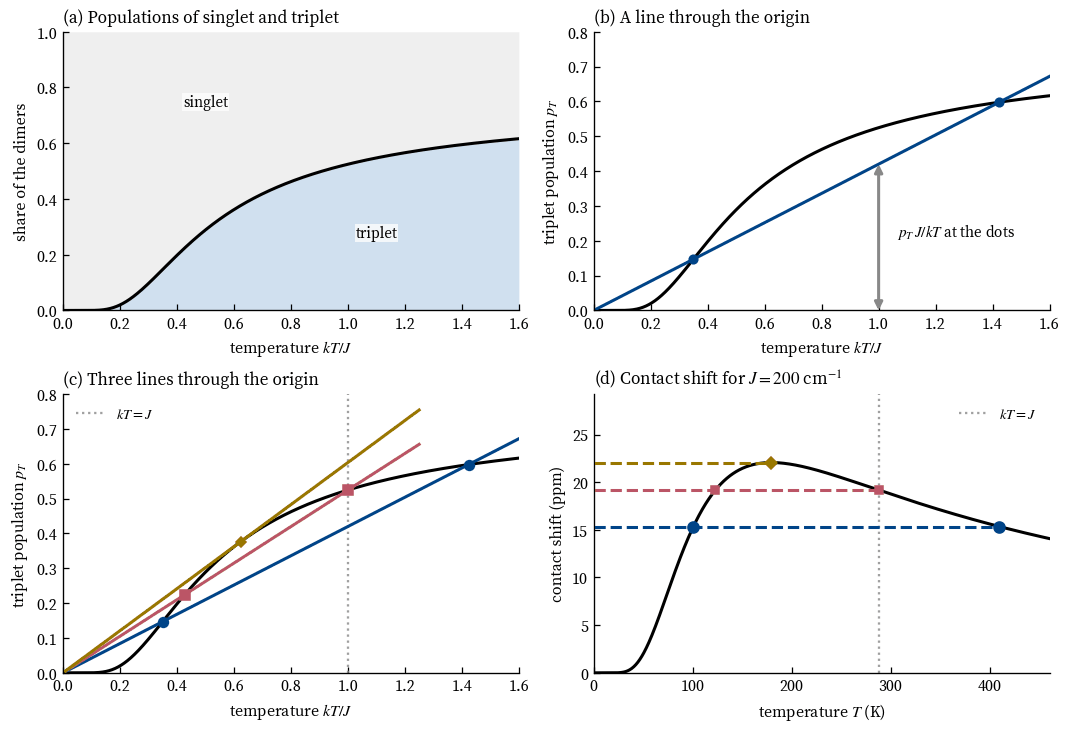

Two electron spins ½ are coupled antiferromagnetically. Their singlet, a single state, lies an energy $J$ below the triplet. The curves are calculated from Boltzmann populations in a weak magnetic field, with equal $g$ factors for the two spins. A nearby nucleus feels only the triplet, whose magnetic polarization falls as $1/T$. Its contact shift is therefore $\delta = C\,p_T/T$, where $p_T$ is the triplet population and $C$ is a constant set by the hyperfine coupling. Panel (d) uses chosen model parameters, not those of a particular compound.

**Exercise**

1. In (a), find the temperature at which singlet and triplet have equal shares. Use it to count the states in the upper level.
2. In (b), compare the populations and the temperatures at the two dots. What do the dots imply for the shift?
3. In (c), turn the line about the origin. Which line marks the largest shift, and at what $kT/J$? Does the shift rise or fall on heating through $kT=J$?
4. Using (d), find the $J$ that would put the maximum at 300 K. How high would it be with the same $C$?

**Solution**

1. The boundary crosses 0.5 near $kT/J=0.9$. With $n$ upper states, equal shares require $n\,e^{-J/kT}=1$, so

$$n=e^{1/0.9}\approx 3.$$

The triplet catches up before $kT$ reaches $J$ because it has three states against one.

2. From the left dot to the right one, the population rises from about 0.15 to 0.60, a factor of 4. The temperature rises from about 0.35 to 1.42, also a factor of 4. The ratio $p_T/T$ is unchanged, so both dots have the same shift. A line through the origin is a line of constant shift, and its slope measures the size of that shift.

3. A steeper line means a larger shift, as long as it still meets the curve. The limit is the olive line, which only touches it, at $kT/J\approx0.62$. At the right-hand salmon square, where $kT=J$, the curve is flatter than the line from the origin. Further heating takes it below that line, so the shift falls. The triplet is still filling, but by a smaller percentage than the temperature rises.

4. The touching point fixes $kT/J$, so the temperature of the maximum is proportional to $J$. In (d) the maximum for $J=200\ \mathrm{cm^{-1}}$ lies near 180 K, hence

$$J\approx200\times\frac{300}{180}\approx330\ \mathrm{cm^{-1}}.$$

The population at the touching point is the same for every $J$, so the peak height scales as $1/T$:

$$\delta_{\max}\approx22\times\frac{180}{300}\approx13\ \mathrm{ppm}.$$

Stronger coupling moves the maximum to higher temperature and lowers it by the same factor.